\section*{Margin comments on the Einstein relation}

\paragraph{1. ``The flux is drift plus diffusion.''}
Take a sheet of electrons, each of charge $-q$ with $q>0$, free to move in a plane and confined across it. All gradients point along the in-plane coordinate $x$. Let $E_c(x)$ be the bottom of the lowest subband, electrostatic energy included, so that the force on an electron is $F=-dE_c/dx$. Let $n$ be the number of electrons per area and $J$ the number that cross unit length per unit time. The premises are these.

(a) The temperature $T$ is uniform, there is no magnetic field, and the sheet is isotropic in its plane.

(b) $F$ and $dn/dx$ are small enough to enter $J$ linearly.

(c) $E_c$ and $n$ vary so slowly that the sheet at $x$ behaves as a uniform sheet with the local values of $E_c$, $n$ and $T$.

Then
\begin{equation}
J = nBF - D\,\frac{dn}{dx},
\label{flux}
\end{equation}
where the mechanical mobility $B(n,T)$ is drift velocity per force and $D(n,T)$ is the diffusion coefficient. By this definition $D$ stands outside the derivative. Writing $d(Dn)/dx$ instead would add the term $n\,(\partial D/\partial n)\,dn/dx$ and so define another coefficient.

\paragraph{2. ``$\mu=qB$.''}
An electric field $\mathcal E$ exerts the force $F=-q\mathcal E$ and produces the drift velocity $BF=-qB\mathcal E$. The electrical mobility $\mu$ is the magnitude of drift velocity divided by the magnitude of field, hence $\mu=qB>0$. A carrier of charge $+q$ with the same $B$ has the same $\mu$, because the sign of the charge drops out of the magnitude. Every statement about $D/B$ therefore becomes one about $D/\mu$ on division by $q$.

\paragraph{3. ``In equilibrium the net flux vanishes.''}
Continuity in a steady state gives $dJ/dx=0$, which leaves a constant $J$ undetermined. The constant follows from the occupation of the states. In equilibrium the Fermi level $E_F$ is uniform, and by premise (c) a state of wave vector $\mathbf k$ at $x$ has the occupation
\begin{equation}
f=\frac{1}{\exp\{[E_c(x)+\varepsilon(\mathbf k)-E_F]/kT\}+1},
\label{fermi}
\end{equation}
with $\varepsilon(\mathbf k)$ the kinetic energy. Without a magnetic field $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$, so $f$ is even in $\mathbf k$ while the velocity $\hbar^{-1}\partial\varepsilon/\partial\mathbf k$ is odd. The sum of velocity times occupation is zero, and $J=0$. The two terms of \eqref{flux} then cancel each other, although each differs from zero wherever $F\neq0$.

\paragraph{4. ``Insert the equilibrium profile.''}
The occupation \eqref{fermi} depends on position through the difference
\begin{equation}
\zeta(x)=E_F-E_c(x),
\end{equation}
the Fermi level measured from the local band edge. Hence $n(x)=n(\zeta(x),T)$. Since $E_F$ is uniform, $d\zeta/dx=-dE_c/dx=F$, and the chain rule gives
\begin{equation}
\frac{dn}{dx}=\frac{\partial n}{\partial\zeta}\,F .
\label{profile}
\end{equation}
The density rises in the direction of the force. With \eqref{profile} and $J=0$, equation \eqref{flux} becomes $nBF=D\,(\partial n/\partial\zeta)\,F$. At a point where $F\neq0$ the force divides out:
\begin{equation}
\frac{D}{B}=\frac{n}{\partial n/\partial\zeta},
\qquad
\frac{D}{\mu}=\frac{n}{q\,\partial n/\partial\zeta}.
\label{einstein}
\end{equation}

\paragraph{5. ``$dn/dE_F$.''}
The derivative in \eqref{einstein} is often abbreviated $dn/dE_F$. It is taken at fixed $T$ and fixed band edge, where a change of $E_F$ equals a change of $\zeta$. Along the equilibrium profile the roles are reversed: $E_F$ is fixed and $E_c$ varies. Then $\partial n/\partial E_c=-\partial n/\partial\zeta$, and this minus sign combines with the one in $F=-dE_c/dx$ to give the positive sign of \eqref{profile}.

\paragraph{6. ``The relation also holds when a current flows.''}
By premises (b) and (c), $B$ and $D$ are functions of $n$ and $T$ that do not depend on whether $J$ vanishes. For any chosen $n$ and $T$ there is an equilibrium sheet that has this density at a point with $F\neq0$. Comment 4 applied to that point fixes $D/B$ at this $n$ and $T$, and the same ratio enters \eqref{flux} when $J\neq0$. Away from equilibrium, define $\zeta$ as the value that reproduces the local density through $n(\zeta,T)$. Inserting \eqref{einstein} into \eqref{flux} gives
\begin{equation}
J=nB\left(F-\frac{d\zeta}{dx}\right)=-nB\,\frac{d}{dx}\,(E_c+\zeta).
\label{gradient}
\end{equation}
The flux is driven by the gradient of the local electrochemical potential $E_c+\zeta$, which reduces to $E_F$ in equilibrium.

\paragraph{7. ``Classically $D=BkT$.''}
If the occupation \eqref{fermi} is replaced by its classical form $\exp[-(\varepsilon-\zeta)/kT]$, then $n=A(T)\,e^{\zeta/kT}$ and $\partial n/\partial\zeta=n/kT$. Equation \eqref{einstein} gives
\begin{equation}
D=BkT,\qquad \frac{D}{\mu}=\frac{kT}{q}.
\label{classical}
\end{equation}
Conversely, if $D=BkT$ holds at every density, \eqref{einstein} reads $\partial n/\partial\zeta=n/kT$, whose solutions are $n=A(T)\,e^{\zeta/kT}$. The classical relation and the exponential dependence of density on $\zeta$ are thus equivalent.

\paragraph{8. ``The Langevin equation gives the same.''}
Let independent classical particles of mass $m$ obey $m\,dv/dt=-v/B+\xi(t)$, where the random force $\xi$ has zero mean and is uncorrelated with earlier velocities. A constant added force $F$ leads to the steady mean velocity $BF$, so this $B$ is the mobility of comment 1. Without added force, multiply by $v(0)$ and average. Since $\langle\xi(t)v(0)\rangle=0$ for $t>0$, and $\langle v^2\rangle=kT/m$ by equipartition,
\begin{equation}
\langle v(t)v(0)\rangle=\frac{kT}{m}\,e^{-t/mB}.
\end{equation}
The displacement is the time integral of $v$. Its mean square is a double integral of the correlation function, which depends on the time difference $s$ alone:
\begin{equation}
\langle\Delta x^2\rangle=2\int_0^t(t-s)\,\frac{kT}{m}\,e^{-s/mB}\,ds
=2BkT\left[t-mB\left(1-e^{-t/mB}\right)\right].
\label{msd}
\end{equation}
For $t\gg mB$ the slope in $t$ tends to $2BkT$. The diffusion equation $\partial n/\partial t=D\,\partial^2n/\partial x^2$, multiplied by $x^2$ and integrated twice by parts, gives the slope $2D$. Comparison yields $D=BkT$ again.

\paragraph{9. ``For fermions the ratio is larger.''}
Let $g(\varepsilon)$ be the number of states per area and energy, so that $n=\int g f\,d\varepsilon$ with $f=1/(e^{(\varepsilon-\zeta)/kT}+1)$. Differentiation gives $kT\,\partial f/\partial\zeta=f(1-f)$, hence
\begin{equation}
kT\,\frac{\partial n}{\partial\zeta}=\int g\,f(1-f)\,d\varepsilon .
\label{fluct}
\end{equation}
The right side is a fluctuation. The occupation number of one state is 0 or 1, so it equals its own square, and its variance is $f-f^2$. For independent states the variances add. In an area that exchanges electrons with a reservoir and holds $N$ of them, \eqref{einstein} becomes
\begin{equation}
\frac{D}{B}=kT\,\frac{\langle N\rangle}{\langle N^2\rangle-\langle N\rangle^2}.
\end{equation}
Because $0<f(1-f)<f$, the variance is positive and smaller than $\langle N\rangle$. It follows that $\partial n/\partial\zeta>0$, so that $\zeta$ in comment 6 is uniquely defined by $n$, and that $D>BkT$.

\paragraph{10. ``In three dimensions $D/\mu=(kT/q)\,F_{1/2}/F_{-1/2}$.''}
Comments 1 to 6 carry over with $n$ counted per volume and $J$ per cross-section. A parabolic band has $g\propto\varepsilon^{1/2}$. The formula presupposes the normalised integrals
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{u^j\,du}{e^{u-\eta}+1},
\qquad \eta=\frac{\zeta}{kT}.
\end{equation}
At fixed $T$ the density is proportional to $F_{1/2}(\eta)$. The integrand depends on $\eta$ through $u-\eta$ in the occupation, so there $\partial/\partial\eta=-\partial/\partial u$. Integration by parts moves the derivative to $u^{1/2}$, the boundary terms vanish, and $\tfrac12/\Gamma(\tfrac32)=1/\Gamma(\tfrac12)$ gives $dF_{1/2}/d\eta=F_{-1/2}$. Therefore
\begin{equation}
\frac{D}{\mu}=\frac{kT}{q}\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)} .
\label{three}
\end{equation}
If the integrals are defined without the factor $1/\Gamma(j+1)$, the right side acquires a factor 2.

For $T\to0$ at fixed $\zeta>0$ the occupation becomes a step at $\zeta$, so $n\propto\zeta^{3/2}$. At the same time $\partial f/\partial\zeta$ contracts to a peak of unit area at $\zeta$, so $\partial n/\partial\zeta\to g(\zeta)$, the derivative of the limiting density. The ratio is $D/\mu\to2\zeta/(3q)$, with the Fermi energy measured from the band edge.

\paragraph{11. ``In two dimensions the integrals are elementary.''}
Let the subband be parabolic and isotropic, $\varepsilon=\hbar^2k_\parallel^2/2m$, with $g_v$ equivalent valleys and two spin states. A ring of the $\mathbf k$ plane holds $2g_v\,(2\pi)^{-2}\,2\pi k_\parallel\,dk_\parallel$ states per area, and $k_\parallel\,dk_\parallel=m\,d\varepsilon/\hbar^2$. The density of states is constant:
\begin{equation}
g=\frac{g_v m}{\pi\hbar^2}.
\label{dos}
\end{equation}
If the lowest subband alone is occupied, integration of the occupation gives
\begin{equation}
n=g\,kT\ln(1+e^{\eta}),\qquad
\frac{\partial n}{\partial\zeta}=\frac{g}{1+e^{-\eta}} .
\label{density2d}
\end{equation}
To eliminate $\eta$, set $\nu=n/(g\,kT)$. Then $e^\eta=e^\nu-1$ and $1+e^{-\eta}=1/(1-e^{-\nu})$, so that \eqref{einstein} becomes
\begin{equation}
\frac{D}{\mu}=\frac{kT}{q}\,\frac{\nu}{1-e^{-\nu}},\qquad \nu=\frac{n}{g\,kT}.
\label{two}
\end{equation}
The density, the temperature and $g$ suffice. For $\nu\to0$ the fraction tends to 1, the classical relation. For $\nu\to\infty$ its ratio to $\nu$ tends to 1, and $D/\mu$ approaches $n/(qg)$. At $T=0$ the density is $n=g\zeta$, so this limit is $\zeta/q$, without the factor $2/3$ of three dimensions.

\paragraph{12. ``Why not put the mean Fermi energy into the Langevin result?''}
In comment 8, $D/B=m\langle v^2\rangle$ for one velocity component. In the sheet at $T=0$, $m v_x^2$ averaged over directions at energy $\varepsilon$ is $\varepsilon$, and its average over all electrons is $\zeta/2$. This is half the value of $D/B$ found in comment 11. A kinetic calculation shows which average is needed. Let collisions relax $f$ towards the local equilibrium $f_0(\varepsilon-\zeta(x))$ with a time $\tau$ independent of energy. To first order in the gradients the stationary Boltzmann equation gives
\begin{equation}
f-f_0=\tau v_x\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\left(F-\frac{d\zeta}{dx}\right).
\end{equation}
This correction is odd in $v_x$ and leaves $n$ unchanged. Multiply by $v_x$, sum over states, and use the directional average $v_x^2\to\varepsilon/m$:
\begin{equation}
J=\frac{\tau}{m}\left[\int_0^\infty g\,\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon\right]\left(F-\frac{d\zeta}{dx}\right)
=\frac{n\tau}{m}\left(F-\frac{d\zeta}{dx}\right).
\end{equation}
The last step is an integration by parts with constant $g$. It reproduces \eqref{gradient} with $B=\tau/m$. Dividing the bracket, which equals $n$, by $\partial n/\partial\zeta=\int g\,(-\partial f_0/\partial\varepsilon)\,d\varepsilon$ gives
\begin{equation}
\frac{D}{B}=\frac{\int\varepsilon\,f_0(1-f_0)\,d\varepsilon}{\int f_0(1-f_0)\,d\varepsilon}.
\end{equation}
Thus $D/B$ is the mean of $m v_x^2$ with weight $f_0(1-f_0)$. States that are surely filled or surely empty have zero weight. At $T\to0$ the weight gathers at $\varepsilon=\zeta$, and the mean is $\zeta$ rather than $\zeta/2$.

\paragraph{13. ``Numbers for an inversion layer.''}
Consider a model of the electron sheet in a silicon MOSFET at 4~K, with a gate-induced density of 0.003~nm$^{-2}$. The assumed parameters are an in-plane mass of 0.19 free-electron masses, 2 equivalent valleys, a single occupied subband, and a mobility of 1~m$^2$\,V$^{-1}$\,s$^{-1}$.

Equation \eqref{dos} gives $g={}$1.59~eV$^{-1}$\,nm$^{-2}$. The thermal energy is $kT={}$0.345~meV, so $\nu={}$5.48 and the fraction in \eqref{two} is 5.51. The model therefore has
\begin{equation}
\frac{D}{\mu}=1.898\ \mathrm{mV},\qquad
D=19.0\ \mathrm{cm^2\,s^{-1}} .
\end{equation}
The classical relation would give $kT/q={}$0.345~mV and $D={}$3.45~cm$^2$\,s$^{-1}$. The zero-temperature limit gives $n/(qg)={}$1.890~mV, which lies below the full result by less than one per cent.

The ratio $D/\mu$ from \eqref{two} is plotted against the density $n$ at 4~K, with the in-plane mass fixed at 0.19 free-electron masses and 2 equivalent valleys, together with its classical and zero-temperature limits. The two limits cross at $n=g\,kT={}$5.47 × 10⁻⁴~nm$^{-2}$. The full result lies above both, leaving the classical value as the density grows and approaching the zero-temperature line.

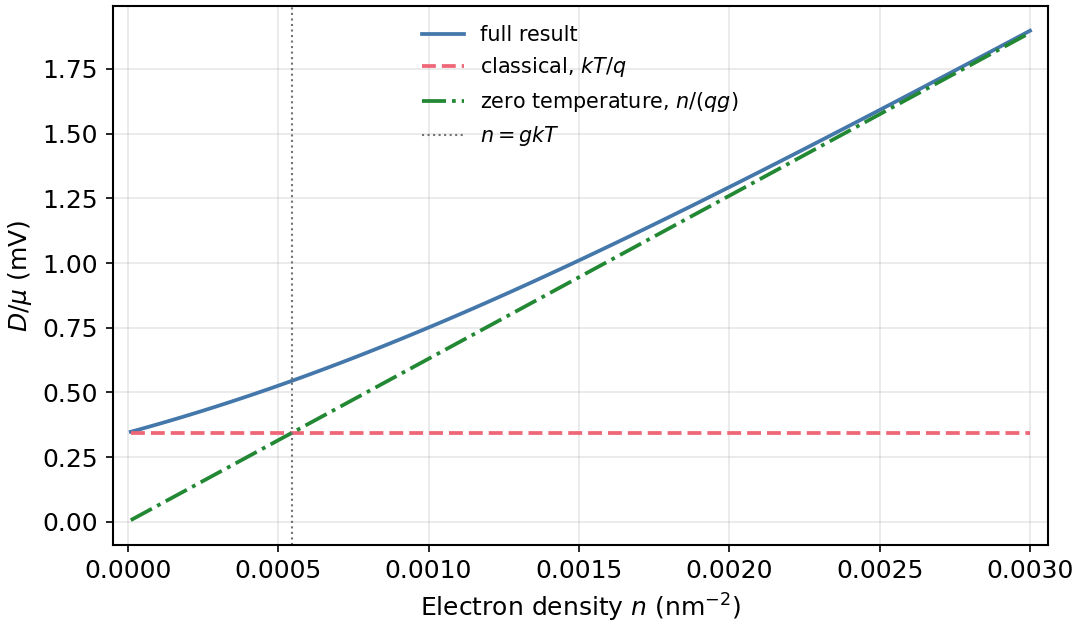

